We take the slope of the mean electron number $\langle N\rangle$ against gate charge $n_g$ as the charge gain of a small normal-metal island, and ask which of three temperatures makes it largest. The gain was computed from equilibrium sums over the island's charge states, for a tunnel junction too weak to mix them. Cooling sharpens each step of the Coulomb staircase but also narrows it, so the choice depends on how far the gate sits from the step centre at half-integer $n_g$.

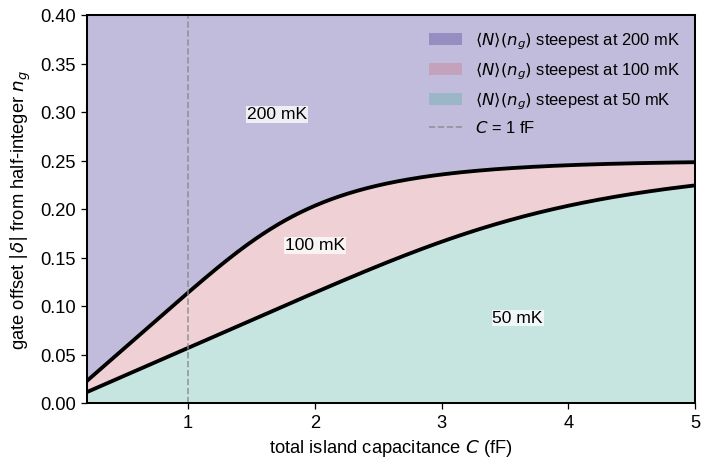

**Figure 1.** Temperature giving the steepest $\langle N\rangle(n_g)$, among 50, 100 and 200 mK, as a function of total island capacitance $C$ and gate offset $|\delta|$ from half-integer $n_g$. Here $n_g=C_gV_g/e$, with gate capacitance $C_g$ and gate voltage $V_g$. On each black curve the two adjoining temperatures give equal slopes. Dashed line: $C=1$ fF.

Each temperature wins in one region. Along the dashed line, the two crossings with the black curves set the gate accuracy that justifies each stage of cooling. At the step centre, the slopes are 9.3, 4.6 and 2.3 at 50, 100 and 200 mK. At $|\delta|=0.08$ they are 1.7, 2.8 and 2.0: the coldest island now has the lowest gain of the three, and the intermediate temperature is best.

The straight parts of both boundaries follow from the two lowest charge states alone. With charging energy $E_C=e^2/2C$, their slope is $(E_C/2k_BT)/\cosh^2(E_C\delta/k_BT)$. Equating this at $T$ and $2T$ gives $\cosh u=(1+\sqrt5)/2$, where $u=E_C|\delta|/k_BT$, and hence

$$|\delta|\simeq1.06\,\frac{k_BT}{E_C},$$

with $T$ the colder of the pair. The boundary offset is therefore proportional to $C$, and on the dashed line the upper crossing lies twice as high as the lower. By 3 fF the ratio of the two heights has dropped to about 1.4, because further charge states contribute and the upper curve has bent over.

The level that the upper curve approaches on the right has a different origin. Once thermal smearing has nearly erased the steps, the slope is 1 plus a small term proportional to $\cos(2\pi\delta)$. Cooling enlarges this ripple but leaves its zeros in place, so the boundary settles at the first zero, whatever the capacitance. The choice also matters less there: at 5 fF, the step-centre slope is 1.1 at 100 mK and 1.0 at 200 mK. Small islands thus gain most from cooling, but demand the most accurate gate.